From wet film to oxide: a two-variable model of spin coating

A spin-coated solution leaves an oxide film of thickness

d = H C M/ρ_ox, with H = [3ηe/(2ρω²)]^(1/3).

Here η and ρ are the viscosity and density of the liquid, ω is the angular speed in rad/s, and e is the evaporation velocity, meaning the volume of solvent lost per unit area and time. C is the cation concentration of the solution as deposited, M the oxide mass per mole of cations, and ρ_ox the oxide density. H is the wet thickness at which drainage and evaporation thin the film equally fast.

The model derived here yields this formula in the limit of a thick deposit. It has two variables: the wet thickness h and the amount of cations per unit area, s. Cover the text below each question until you have an answer.

1. How fast does the film drain?

Premises: a Newtonian liquid of uniform thickness h lies on a flat, wide, rotating disc. It sticks to the disc, and its upper surface carries no shear stress. Viscous friction balances the centrifugal force; gravity, surface tension and the other inertial terms are left out.

At radius r and height z the radial velocity v obeys

η ∂²v/∂z² = −ρω²r.

With v = 0 at z = 0 and ∂v/∂z = 0 at z = h,

v = (ρω²r/η)(hz − z²/2).

Integrating from z = 0 to z = h gives the volume flow per unit length of circumference:

q = ρω²r h³/(3η).

Predict: q grows with r. Will the film become thinner at the edge than at the centre?

Answer: no. The thinning rate is set by the divergence of the flow,

(1/r) ∂(rq)/∂r = 2ρω²h³/(3η),

and r has dropped out. A film that starts uniform stays uniform if e is the same at every radius. With K = 2ρω²/(3η), the first equation of the model is

dh/dt = −K h³ − e.

The two terms are equal when K h³ = e, which gives h = H = (e/K)^(1/3), the expression stated at the start.

2. What happens to the cations?

Further premises: the concentration c is uniform through the depth, the cations do not evaporate, and the solute takes up no volume in the liquid. Both η and e keep their values throughout the run.

Predict: which of the two processes changes c, and which changes s = ch?

Answer: drainage carries away solution of the current composition, so it lowers s and leaves c alone. Evaporation removes solvent, so it raises c and leaves s alone. The second equation is therefore

ds/dt = −K h³ c = −K h² s.

The two equations, with the starting values h = h₀ and s = C h₀, are the whole model.

3. Solve it without finding the time dependence

Divide the second equation by the first:

ds/dh = K h² s/(K h³ + e) = h² s/(h³ + H³).

Predict: which combination of s and h stays constant during the run?

Answer: separating the variables gives

ln s = (1/3) ln(h³ + H³) + constant,

so s/(h³ + H³)^(1/3) is conserved. Inserting the starting values,

s(h) = C h₀ [(h³ + H³)/(h₀³ + H³)]^(1/3).

Since dh/dt ≤ −e, the film is dry after a time of at most h₀/e. Setting h = 0 gives the amount of cations left on the disc:

s_dry = C H/[1 + (H/h₀)³]^(1/3).

For a thick deposit, h₀/H → ∞, this becomes

s_dry = C H.

This is the amount contained in a layer of the original solution of thickness H.

4. Convert cations to oxide

Premises: annealing keeps every cation, leaves a single oxide of density ρ_ox, and does not change the coated area. The oxide mass per unit area is then M s_dry, and its thickness is M s_dry/ρ_ox. In the thick-deposit limit,

d = H C M/ρ_ox = Y H, with Y = C M/ρ_ox.

The pure number Y is the oxide yield: the oxide thickness obtained per unit thickness of original solution.

5. Why does the simple two-stage picture give the same answer?

The thick-deposit result can also be reached by a shorter route. Let the film drain without evaporation until h = H, then let it dry without drainage. In the first stage c stays at C. In the second stage s stays at C H. The result is again s_dry = C H.

Predict: in the full model, is the concentration still C at the moment when h = H?

Answer: no. In the thick-deposit limit the solution of section 3 reads s(h) = C (h³ + H³)^(1/3). At h = H it gives

s = 2^(1/3) C H and c = 2^(1/3) C.

The solution is by then more concentrated than at the start by a factor of 1.26. Drainage continues after this point, however, and removes 20.6 percent of the cations still present. The remaining factor is 2^(−1/3), and the product of the two factors is 1. The two-stage picture leaves out an enrichment before the crossover and a loss after it, and these cancel exactly under the premises used here.

The two curves are furthest apart at h = H, where the full model still holds 1.26 times as many cations as the two-stage picture, and they meet at h = 0. Plotted is s in units of C H against h/H, in the thick-deposit limit, so a run proceeds from right to left.

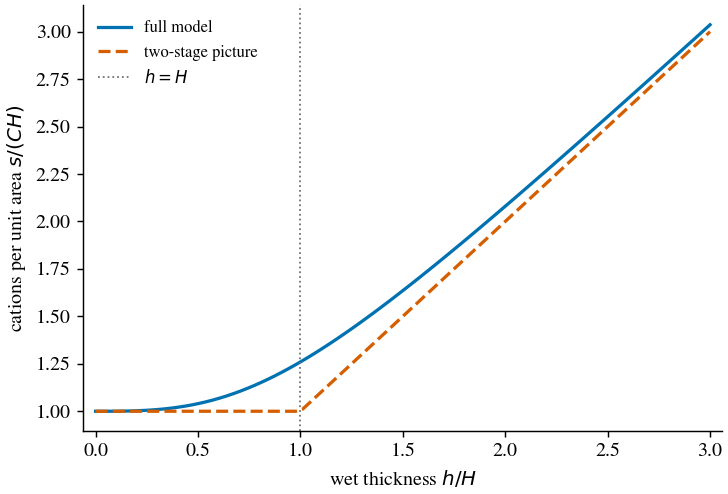

6. Put in numbers

Take a model solution of indium nitrate in 2-methoxyethanol with 0.1 mol of indium per litre, spun at 3000 revolutions per minute. The liquid and oxide parameters are assumed:

viscosity η = 0.002 kg/(m s)
liquid density ρ = 1000 kg/m³
evaporation velocity e = 1000 nm/s
oxide density ρ_ox = 7000 kg/m³

The results below belong to this model solution.

First, the angular speed is 2π times the number of revolutions per second:

ω = 314 rad/s.

The crossover thickness follows:

H = 3120 nm.

Predict: the oxide is In₂O₃. Should M be the mass of one mole of In₂O₃?

Answer: no, because C counts indium. One mole of indium gives half a mole of In₂O₃, which is one mole of InO₃⸝₂. With atomic masses of 114.818 amu for In and 15.999 amu for O,

M = 139 g per mole of In.

The yield and the oxide thickness in the thick-deposit limit are

Y = 0.00198
d = 6.19 nm.

Using the mass of a full mole of In₂O₃ would have doubled the answer.

7. How thick must the deposited liquid be?

The closed solution also covers a finite starting thickness:

d(h₀) = Y H/[1 + (H/h₀)³]^(1/3).

Predict: if the deposited layer is exactly as thick as H, does the oxide reach the full thickness Y H?

Answer: no. Drainage acts from the first moment, and the film keeps only the fraction 2^(−1/3) of its cations. For three starting thicknesses the model gives:

h₀ = H: d = 4.912 nm, or 0.7937 of the limit
h₀ = 2H: d = 5.951 nm, or 0.9615 of the limit
h₀ = 5H: d = 6.173 nm, or 0.9973 of the limit

The limit itself is 6.189 nm. The shortfall depends on the cube of H/h₀, so the starting thickness soon drops out of the result.

8. Change the speed

During one run ω and e are constant, so the solution applies separately to each speed. Let e vary from run to run as ω^p, with all other parameters fixed. In the thick-deposit limit,

d ∝ (e/ω²)^(1/3) ∝ ω^((p − 2)/3).

Predict: what are the exponents for a constant e and for e ∝ ω^(1/2)?

Answer: constant e means p = 0 and gives d ∝ ω^(−2/3). For p = 1/2 the exponent is (1/2 − 2)/3 = −1/2, so d ∝ ω^(−1/2). Faster evaporation at higher speed makes H larger than it would be at constant e and so weakens the dependence on speed.

Now raise the speed to 6000 revolutions per minute, keeping the assumed e at the first speed as the reference:

constant e: d = 3.90 nm
e ∝ ω^(1/2): d = 4.38 nm

9. Check your understanding

Problem A. You want an oxide thickness of 10 nm at the original speed. The parameters η, ρ and e keep their assumed values. What indium concentration does the model require?

Solution: H does not depend on C under these premises, so d is proportional to C. Solving d = H C M/ρ_ox for C gives C = ρ_ox d/(M H), which is 0.162 mol per litre.

Problem B. Someone inserts revolutions per second for ω and forgets the factor 2π. With e held fixed, how wrong is the predicted thickness?

Solution: the inserted speed is too small by a factor of 2π. Since d ∝ ω^(−2/3) at fixed e, the predicted thickness is too large by (2π)^(2/3) = 3.41.

Problem C. Two solutions differ in viscosity by a factor of 8 and agree in every other parameter. How do their oxide thicknesses compare?

Solution: H ∝ η^(1/3), and Y does not contain η. The more viscous solution gives an oxide twice as thick in the thick-deposit limit.